MOMENT-MATCHED DELAY OF A SUBTHRESHOLD CHAIN
Solution key

QUESTION

The sense-enable edge of a low-voltage SRAM is produced by a replica timing chain of N inverting stages in series. The supply voltage V_DD lies below the mean threshold voltage of the transistors. The threshold voltages vary at random from stage to stage.

(a) Derive the delay of one stage and show that it is lognormal.
(b) Find the moments of a lognormal delay.
(c) Find the mean and the variance of the chain delay.
(d) Find the lognormal that has this mean and this variance.
(e) Bound its log-spread and find the limits for small stage spread and for many stages.
(f) Decide whether the chain delay is itself lognormal.
(g) Evaluate the results for a model chain.

PREMISES AND CONVENTIONS

P1. The thermal voltage is φ = k_B T/q, with q the elementary charge. The switching transistor of a stage carries the subthreshold current

I = I₀ exp[(V_GS − V_T)/(nφ)] [1 − exp(−V_DS/φ)].

Here n is the slope factor, and V_T does not depend on V_DS. This law is used for every value of V_T. For a p-channel transistor, V_GS, V_DS and V_T denote magnitudes.

P2. Each stage drives a constant capacitance C. Its output has settled at a supply rail before the edge arrives. The input then steps from rail to rail at the moment when the preceding output crosses V_DD/2, and the opposing transistor carries no current. The stage delay t runs from this step to the moment when the stage's own output crosses V_DD/2.

P3. The switching transistors of the N stages have independent Gaussian threshold voltages with common mean μ_V and common standard deviation σ_V > 0. The quantities I₀, n, C, T and V_DD are the same in all stages, for rising and for falling outputs.

P4. ln is the natural logarithm. The log-spread of a positive random delay is the standard deviation of its natural logarithm. E[·] and Var[·] denote mean and variance.

SOLUTION

(a) Delay of one stage (6 marks)

Take a falling output first. The gate of the n-channel transistor is at V_DD and its source is at ground, so V_GS = V_DD, and V_DS equals the output voltage V. Charge conservation at the output gives

C dV/dt = −J [1 − exp(−V/φ)], with J = I₀ exp[(V_DD − V_T)/(nφ)].

The factor J is constant during the transition. Separating the variables and integrating from V = V_DD down to V = V_DD/2 gives

t = (C/J) ∫ dV/[1 − exp(−V/φ)], with V running from V_DD/2 to V_DD.

Multiplying numerator and denominator of the integrand by exp(V/φ) turns it into exp(V/φ)/[exp(V/φ) − 1], which is the derivative of φ ln[exp(V/φ) − 1]. With a = V_DD/(2φ), the integral is therefore

φ ln[(exp(2a) − 1)/(exp(a) − 1)] = φ ln[1 + exp(a)],

because exp(2a) − 1 = (exp(a) − 1)(exp(a) + 1). The stage delay is

t = (Cφ/I₀) ln[1 + exp(V_DD/(2φ))] exp[(V_T − V_DD)/(nφ)].   (1)

For a rising output, the source-drain voltage of the p-channel transistor is V_DD − V. It also falls from V_DD to V_DD/2 and obeys the same differential equation. Equation (1) thus holds for both directions.

Let m be the value of (1) at V_T = μ_V:

m = (Cφ/I₀) ln[1 + exp(V_DD/(2φ))] exp[(μ_V − V_DD)/(nφ)].   (2)

Dividing (1) by (2) and taking the logarithm gives

ln t = ln m + (V_T − μ_V)/(nφ).

The right-hand side is a linear function of a Gaussian variable, so ln t is Gaussian with mean ln m and standard deviation

u = σ_V/(nφ).   (3)

Hence t is lognormal with log-spread u. Since the exponential function is increasing, it maps the median of ln t to the median of t, which is m. The supply voltage enters m but not u: under the premises, a change of V_DD rescales all stage delays by a common factor.

(b) Moments of a lognormal delay (4 marks)

Write t = m exp(uX), where X is Gaussian with mean 0 and variance 1. For k = 1, 2, 3,

E[t^k] = m^k ∫ exp(kux − x²/2) dx/√(2π), with x running from −∞ to ∞.

Completing the square gives

kux − x²/2 = k²u²/2 − (x − ku)²/2.

The first term is constant. The second leaves a Gaussian density centred at ku, whose integral is 1. Therefore

E[t^k] = m^k exp(k²u²/2).   (4)

Set w = exp(u²), so that w > 1. The first two moments are

E[t] = m √w,
E[t²] = m² w².

The variance follows by subtraction:

Var[t] = E[t²] − (E[t])² = m² w² − m² w = m² w (w − 1).   (5)

The ratio of the variance to the squared mean is

Var[t]/(E[t])² = w − 1.   (6)

The median has cancelled. This ratio depends on the log-spread alone, and that is what makes the matching in part (d) solvable in two separate steps.

(c) Mean and variance of the chain (4 marks)

By P2, each stage starts its delay at the moment when the preceding stage ends its own. The chain delay is therefore the sum

D = t₁ + t₂ + … + t_N.

The mean of a sum is the sum of the means:

E[D] = N m √w.   (7)

The variance of a sum is the sum of the variances plus the covariances of all ordered pairs of different stages. By (1), each stage delay is a function of the threshold voltage of its own switching transistor. These voltages are independent by P3, so the stage delays are independent and their covariances vanish. Hence

Var[D] = N m² w (w − 1).   (8)

Dividing (8) by the square of (7) gives

Var[D]/(E[D])² = (w − 1)/N.   (9)

(d) The matched lognormal (5 marks)

Let L be a lognormal delay with median m_N and log-spread u_N, and set w_N = exp(u_N²). The results of part (b) apply to L with m, u and w replaced by m_N, u_N and w_N. Matching the mean and the variance requires

m_N √w_N = N m √w,   (10)
m_N² w_N (w_N − 1) = N m² w (w − 1).   (11)

Dividing (11) by the square of (10) removes m_N:

w_N − 1 = (w − 1)/N.   (12)

Inserting the definitions of w and w_N and taking the logarithm gives the log-spread of L:

u_N² = ln[1 + (exp(u²) − 1)/N].   (13)

Since w > 1, the argument of the logarithm exceeds 1. Thus u_N² is positive and has one positive root u_N. Equation (10) then fixes the median:

m_N = N m √(w/w_N) = N m exp(u²/2)/√[1 + (exp(u²) − 1)/N].   (14)

The pair (13), (14) is the one solution of the two matching conditions. For N = 1 it returns u₁ = u and m₁ = m, as it must.

For N ≥ 2, equation (12) gives w_N < w. Two consequences follow. The log-spread of L is smaller than that of a stage, u_N < u. The matched median is larger than N times the stage median, m_N > N m.

The quantiles of L follow from its definition. Let z be the number that a Gaussian variable with mean 0 and variance 1 exceeds with probability p, where p < 1/2:

p = (1/2) erfc(z/√2).   (15)

Since ln L = ln m_N + u_N X, the delay L exceeds D₊ with probability p and falls below D₋ with probability p, where

D₊ = m_N exp(z u_N),
D₋ = m_N exp(−z u_N).   (16)

(e) Bounds and limits (4 marks)

Let N ≥ 2. The argument of the logarithm in (13) is a weighted mean of 1 and w:

1 + (w − 1)/N = (1 − 1/N)·1 + (1/N)·w.

The logarithm is strictly concave and w differs from 1. The logarithm of the weighted mean is therefore larger than the weighted mean of the logarithms, which is (1/N) ln w = u²/N. On the other side, ln(1 + y) < y for y > 0. Together,

u²/N < u_N² < (exp(u²) − 1)/N.   (17)

The left inequality shows that u/√N underestimates the log-spread of L.

Small stage spread. Put s = u² and g(s) = ln[1 + (exp(s) − 1)/N]. Differentiation gives

g′(s) = exp(s)/(N − 1 + exp(s)),
g″(s) = (N − 1) exp(s)/(N − 1 + exp(s))².

At s = 0 these are g′(0) = 1/N and g″(0) = (N − 1)/N², while g(0) = 0. Taylor's theorem yields

u_N² = u²/N + (N − 1)u⁴/(2N²) + O(u⁶).   (18)

The first term is the square of u/√N. The second is positive for N ≥ 2, in agreement with (17).

Many stages. At fixed u, the limit N ln(1 + y/N) → y for N → ∞ gives

N u_N² → exp(u²) − 1.   (19)

The log-spread of L thus falls as 1/√N for a long chain, but with the prefactor √(exp(u²) − 1) in place of u. In the same limit w_N → 1, and (14) gives m_N/N → m√w = E[t]. The matched median per stage rises from the stage median at N = 1 towards the stage mean.

(f) Is the chain delay lognormal? (4 marks)

The third central moment decides. For one stage, (4) gives E[t³] = m³ w^(9/2), and hence

E[(t − E[t])³] = E[t³] − 3 E[t] E[t²] + 2 (E[t])³
= m³ [w^(9/2) − 3 w^(5/2) + 2 w^(3/2)]
= m³ w^(3/2) (w³ − 3w + 2)
= m³ w^(3/2) (w − 1)² (w + 2).   (20)

Dividing by the 3/2 power of the variance (5) gives the skewness of one stage:

γ = (w + 2) √(w − 1).   (21)

For the chain, set Y_i = t_i − E[t], so that D − E[D] is the sum of the Y_i. The cube of this sum contains terms Y_i³, terms Y_i² Y_j with i ≠ j, and terms Y_i Y_j Y_k with three different indexes. In the last two kinds, at least one factor appears to the first power. Its mean is zero, and by independence the mean of the whole term is zero. The third central moment of D is thus N times (20). The variance of D is N times (5), and its 3/2 power carries a factor N^(3/2). Therefore

γ_D = γ/√N = (w + 2) √[(w − 1)/N].   (22)

For the matched lognormal, (21) with w_N in place of w and then (12) give

γ_L = (w_N + 2) √(w_N − 1) = (w_N + 2) √[(w − 1)/N].   (23)

The ratio is

γ_L/γ_D = (w_N + 2)/(w + 2),   (24)

which is smaller than 1 for N ≥ 2, because w_N < w. If D were lognormal, its mean and variance would make it identical in distribution to L by the uniqueness shown in part (d), and the two skewnesses would agree. They do not. The chain delay of two or more stages is therefore not lognormal. L shares its mean and variance and has a smaller skewness. Equations (16) are accordingly quantiles of L, used as estimates for D.

(g) Numerical illustration: a replica timing chain (3 marks)

The model chain has N = 16 stages and works at T = 300 K and V_DD = 0.25 V. The tail probability is set to p = 0.001 on each side. The transistor and load parameters are assumed:

slope factor n = 1.4 (assumed)
mean threshold voltage μ_V = 0.40 V (assumed)
threshold standard deviation σ_V = 25 mV (assumed)
current prefactor I₀ = 500 nA (assumed)
load capacitance C = 1 fF (assumed)

All results below belong to this model.

Stage. The thermal voltage is φ = 25.9 mV. Equation (2) gives the median stage delay m = 15.8 ns, and (3) gives the log-spread u = 0.691. Hence w = exp(u²) = 1.611, and the mean stage delay is m√w = 20.1 ns.

Chain. Equations (7) and (8) give

E[D] = 321 ns,
√Var[D] = 62.7 ns.

Matched lognormal. Equation (12) gives w_N = 1.038, and from (13) and (14)

u_N = 0.1937,
m_N = 315 ns.

For comparison, u/√N = 0.1727, which is smaller than u_N as (17) requires.

The plot below shows u_N and the square roots of its two bounds in (17) against the threshold standard deviation σ_V, with N = 16, T = 300 K and n = 1.4 held fixed. The three curves merge at small σ_V. As σ_V grows, u/√N falls further and further below u_N.

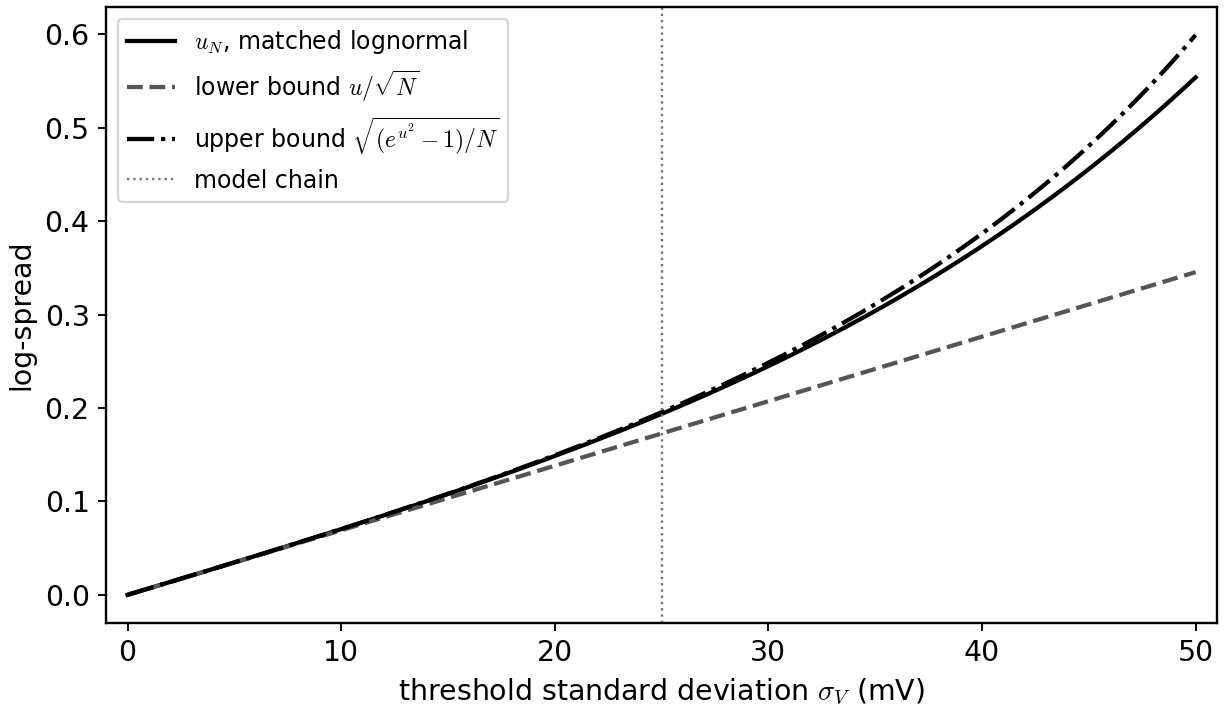

Timing window. Equation (15) gives z = 3.09. The quantiles (16) are

D₋ = 173 ns,
D₊ = 573 ns.

In the matched model, the sense-enable edge arrives between these two times with probability 1 − 2p = 0.998. The latest and the earliest time of this window stand in the ratio exp(2z u_N) = 3.31. With u/√N in place of u_N, the ratio would be 2.91, and the window would be specified too narrow for the matched lognormal.

Skewness. Equations (22) and (23) give γ_D = 0.706 for the chain delay and γ_L = 0.594 for the matched lognormal.

Final result: the matched lognormal L has log-spread u_N = √(ln[1 + (exp(u²) − 1)/N]) = 0.1937 and median m_N = 315 ns.